# How does the equilibrium silicon yield follow from the Si/Cl ratio of the gas?

**Question.** I feed trichlorosilane, SiHCl₃, in hydrogen over hot silicon at 1400 K and 1 bar. I am told that the fraction of the fed silicon that deposits at equilibrium is

$$\eta = 1-\frac{(\mathrm{Si/Cl})_{\rm eq}}{(\mathrm{Si/Cl})_{\rm feed}},$$

which becomes $1-3(\mathrm{Si/Cl})_{\rm eq}$ for trichlorosilane, and that a negative value means etching. Why does chlorine appear in a silicon yield? What fixes the equilibrium ratio, and how do I get a number from it?

---

## Answer

Chlorine serves as a tally. None of it leaves the gas, so the silicon content of the gas per chlorine atom, before and after, tells how much silicon has left. The equilibrium ratio is then fixed by temperature, pressure and the Cl/H ratio of the feed. Both statements are derived below.

### Premises and conventions

1. The feed is gaseous and contains silicon, chlorine and hydrogen.
2. The sole condensed phase is pure solid silicon, and some of it is present in the final state. Chlorine and hydrogen stay in the gas.
3. The final gas is an ideal mixture in equilibrium with the solid at temperature $T$ and total pressure $P$.
4. All Si/Cl and Cl/H ratios are ratios of atoms, summed over all gas molecules. I write $\rho=\mathrm{Si/Cl}$ and $\chi=\mathrm{Cl/H}$.
5. The yield $\eta$ is the net amount of silicon transferred from gas to solid, divided by the amount of silicon in the feed. Deposition counts as positive.

For a steady flow, read each amount as a molar flow rate. The balances are the same when no atoms accumulate in the reactor gas and the outlet gas is the equilibrium gas.

### Step 1: the atom balance

Let the feed carry $n_{\rm Si}$ moles of silicon atoms and $n_{\rm Cl}$ moles of chlorine atoms. Let the final gas carry $n'_{\rm Si}$ and $n'_{\rm Cl}$. Silicon missing from the gas is in the solid, so

$$\eta=\frac{n_{\rm Si}-n'_{\rm Si}}{n_{\rm Si}}=1-\frac{n'_{\rm Si}}{n_{\rm Si}} .$$

By the definition of the ratios, $n_{\rm Si}=\rho_{\rm feed}\,n_{\rm Cl}$ and $n'_{\rm Si}=\rho_{\rm eq}\,n'_{\rm Cl}$. Premise 2 gives $n'_{\rm Cl}=n_{\rm Cl}$. The chlorine amount cancels:

$$\boxed{\;\eta=1-\frac{\rho_{\rm eq}}{\rho_{\rm feed}}\;}$$

When SiHCl₃ is the sole source of silicon and chlorine, $\rho_{\rm feed}=1/3$, whatever the amount of hydrogen. Hence

$$\eta=1-3\rho_{\rm eq}.$$

The total number of gas molecules may change during the reaction. That does not matter here, because the balance counts atoms.

### Step 2: reading the ratio from partial pressures

Let a molecule of species $i$ contain $s_i$ silicon atoms and $c_i$ chlorine atoms. In an ideal mixture its amount is $n_i=N p_i/P$, with $N$ the total amount of gas. The common factor $N/P$ cancels in the ratio:

$$\rho_{\rm eq}=\frac{\sum_i s_i p_i}{\sum_i c_i p_i}.$$

The equilibrium partial pressures therefore suffice.

### Step 3: what fixes the equilibrium ratio

The chemical potentials are $\mu_i=\mu_i^\circ+RT\ln(p_i/p^\circ)$ in the gas, with standard pressure $p^\circ=$ 1 bar, and $\mu_{\rm S}$ in the solid. Here $R$ is the gas constant. I take $\mu_{\rm S}$ at the pressure $P$ of the problem.

If the system holds $n_{\rm tot}$ moles of silicon, the solid holds $n_{\rm tot}-\sum_i s_in_i$. The Gibbs energy is therefore

$$G=n_{\rm tot}\,\mu_{\rm S}+\sum_i n_i(\mu_i-s_i\mu_{\rm S}).$$

The first term is constant. The second contains gas amounts alone, and equilibrium minimises it at fixed totals of H and Cl. The quantity of solid thus has no influence on the gas, as long as some solid remains.

The minimum has one gas composition. To see this, change the amounts along a direction $v_i$, so that $n_i\to n_i+\xi v_i$. The second derivative is

$$\frac{1}{RT}\frac{d^2G}{d\xi^2}=\sum_i\frac{v_i^2}{n_i}-\frac{\left(\sum_i v_i\right)^2}{N}\ \ge 0 ,$$

by the Cauchy–Schwarz inequality applied to $v_i/\sqrt{n_i}$ and $\sqrt{n_i}$. Equality requires $v_i$ proportional to $n_i$.

Suppose two equilibrium states had the same H and Cl totals. The slope of $G$ would vanish at both ends of the straight line joining them, so the second derivative would vanish all along it. The two sets of gas amounts would then be proportional, and equal totals would make them identical.

Multiplying both totals by one factor multiplies all $n_i$ by that factor and leaves the composition unchanged. Therefore

$$\rho_{\rm eq}=\rho_{\rm eq}(T,P,\chi),\qquad \chi=\chi_{\rm feed}.$$

The last equality holds because neither chlorine nor hydrogen condenses. Dilution with hydrogen leaves $\rho_{\rm feed}$ alone but lowers $\chi$, and it acts on the yield through $\rho_{\rm eq}$.

### Step 4: the meaning of the sign

The net silicon deposited is $\eta\,n_{\rm Si}=(\rho_{\rm feed}-\rho_{\rm eq})\,n_{\rm Cl}$. There are three cases:

- $\rho_{\rm feed}>\rho_{\rm eq}$: the gas gives up silicon, and $\eta>0$.
- $\rho_{\rm feed}=\rho_{\rm eq}$: there is no net transfer.
- $\rho_{\rm feed}<\rho_{\rm eq}$: the gas takes up silicon from the solid, and $\eta<0$. This is etching.

In the third case the solid initially present must exceed $|\eta|\,n_{\rm Si}$. Otherwise it is used up, premise 2 fails, and the formula no longer applies.

### Step 5: a gas model for trichlorosilane in hydrogen

To get a number, I assume that the gas consists of H₂, HCl, SiCl₄, SiHCl₃ and SiCl₂. Let $h,x,a,b,c$ be their partial pressures in that order, each divided by $p^\circ$. The silicon species form from the solid by

$$\begin{aligned}
\mathrm{Si(s)+4HCl}&\rightleftharpoons\mathrm{SiCl_4+2H_2},\\
\mathrm{Si(s)+3HCl}&\rightleftharpoons\mathrm{SiHCl_3+H_2},\\
\mathrm{Si(s)+2HCl}&\rightleftharpoons\mathrm{SiCl_2+H_2}.
\end{aligned}$$

At the minimum, $G$ has zero slope along each reaction. For the first this reads

$$\mu_{\rm SiCl_4}+2\mu_{\rm H_2}-4\mu_{\rm HCl}-\mu_{\rm S}=0 .$$

Inserting the chemical potentials gives $ah^2/x^4=K_4$, with $K_4=\exp(-\Delta G_4^\circ/RT)$. The other two reactions are treated in the same way, so

$$a=K_4\frac{x^4}{h^2},\qquad b=K_3\frac{x^3}{h},\qquad c=K_2\frac{x^2}{h}.$$

The index on $K$ counts the HCl molecules consumed. Counting atoms gives

$$\rho_{\rm eq}=\frac{a+b+c}{x+4a+3b+2c},\qquad \chi=\frac{x+4a+3b+2c}{2h+x+b}.$$

For the trichlorosilane feed, putting $1-3\rho_{\rm eq}$ over a common denominator yields

$$\eta=\frac{x+a-c}{x+4a+3b+2c}.$$

This shows what each product does to the yield. HCl and SiCl₄ carry more than three chlorine atoms per silicon atom, so their formation releases silicon. SiCl₂ carries fewer than three, so its formation binds extra silicon. In this model, trichlorosilane in hydrogen etches when $c>x+a$.

Three limiting reactions confirm the formula:

| Reaction | Product retaining chlorine | $\eta$ |
|---|---|---|
| SiHCl₃ + H₂ → Si + 3HCl | HCl | $1$ |
| 4SiHCl₃ → Si + 3SiCl₄ + 2H₂ | SiCl₄ | $1/4$ |
| 2SiHCl₃ + Si → 3SiCl₂ + H₂ | SiCl₂ | $-1/2$ |

In the second row, one silicon atom in four is deposited. In the third, one atom of solid is removed for every two fed. Both agree with direct counting.

### Step 6: reducing the equilibrium to one unknown

Two conditions remain: the pressures must add up to $P$, and $\chi$ must equal its feed value. Set $x=uh$ and $\Pi=P/p^\circ$. Then

$$a=K_4u^4h^2,\qquad b=K_3u^3h^2,\qquad c=K_2u^2h .$$

The condition $h+x+a+b+c=\Pi$ becomes a quadratic equation in $h$:

$$Bh^2+Ah=\Pi,\qquad A=1+u+K_2u^2,\qquad B=K_3u^3+K_4u^4 .$$

Since $A$, $B$ and $\Pi$ are positive, it has one positive root,

$$h(u)=\frac{2\Pi}{A+\sqrt{A^2+4B\Pi}} .$$

Dividing the numerator and denominator of $\chi$ by $h$ leaves one equation for $u$:

$$\chi=\frac{u+2K_2u^2+h(u)\,(3K_3u^3+4K_4u^4)}{2+u+h(u)\,K_3u^3} .$$

Each positive solution $u$ describes an equilibrium gas with the prescribed $\chi$. By Step 3 there is one such gas, so there is one such $u$.

The limit of strong dilution follows at once. As $u\to0$, the pressure $h$ stays between 0 and $\Pi$. Then $\chi/u\to1/2$, while $\rho_{\rm eq}/u\to K_2$, because the SiHCl₃ and SiCl₄ terms carry higher powers of $u$. Hence

$$\lim_{\chi\to0}\frac{\rho_{\rm eq}}{\chi}=2K_2,\qquad \lim_{\chi\to0}\frac{1-\eta}{\chi}=6K_2 .$$

At fixed temperature and pressure, the model yield from trichlorosilane therefore tends to 1 as the hydrogen excess grows without bound.

### Numerical illustration

Take $T=$ 1400 K, $P=$ 1 bar and a feed with SiHCl₃ mole fraction $y=$ 0.05, the rest being H₂. One mole of feed contains $3y$ moles of Cl atoms and $y+2(1-y)=2-y$ moles of H atoms, so

$$\chi=\frac{3y}{2-y},$$

which is 0.0769.

The standard reaction Gibbs energies are assumed model parameters at this temperature. They give these equilibrium constants:

| Silicon species formed | Assumed $\Delta G^\circ$ (kJ/mol) | $K=\exp(-\Delta G^\circ/RT)$ |
|---|---:|---:|
| SiCl₄ | −65 | 266 |
| SiHCl₃ | −40 | 31.1 |
| SiCl₂ | −12 | 2.80 |

Solving the equation for $u$ gives $u=$ 0.0724. The partial pressures follow:

| Gas | Partial pressure (bar) | Si atoms | Cl atoms |
|---|---:|---:|---:|
| H₂ | 0.906 | 0 | 0 |
| HCl | 0.0655 | 0 | 1 |
| SiCl₄ | 0.00599 | 1 | 4 |
| SiHCl₃ | 0.00966 | 1 | 3 |
| SiCl₂ | 0.0133 | 1 | 2 |

Weighting the pressures by the atom counts gives $\rho_{\rm eq}=$ 0.200. Since $\rho_{\rm feed}=1/3$, the yield is

$$\eta=1-3\rho_{\rm eq},$$

or 40.1 %. It is positive, so this model gas deposits silicon.

The SiHCl₃ mole fraction $y$ of the feed is varied in the plot of the yield, with $T=$ 1400 K, $P=$ 1 bar and the assumed reaction Gibbs energies held fixed. The yield falls steeply as the dilute feed is enriched, then more slowly, and stays positive over the range shown.

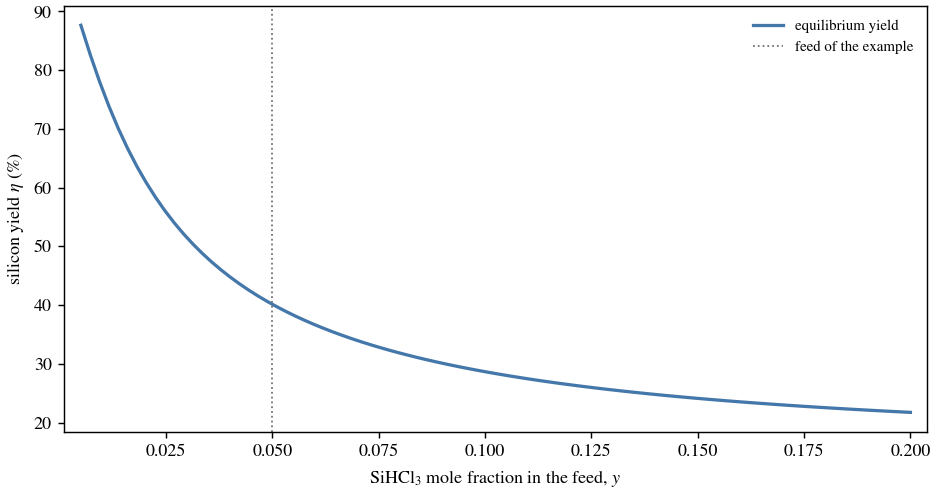

A balance on hydrogen gives the same yield, because $\chi$ was set to its feed value. Per mole of feed, the final gas holds

$$n'_{\rm Si}=(2-y)\,\frac{a+b+c}{2h+x+b}$$

moles of silicon atoms, which is 0.0299 mol against 0.05 mol fed. The difference, divided by the amount fed, is again 40.1 %.

The same equilibrium gas also locates the onset of etching. Add $r$ moles of HCl per mole of SiHCl₃ and adjust the hydrogen so that $\chi$ stays the same. Then $\rho_{\rm eq}$ is unchanged, while $\rho_{\rm feed}=1/(3+r)$, so

$$\eta=1-(3+r)\rho_{\rm eq}.$$

This falls as $r$ grows and passes through zero at $r=1/\rho_{\rm eq}-3$, which is 2.01. With more HCl than that, the yield is negative and the model gas etches silicon.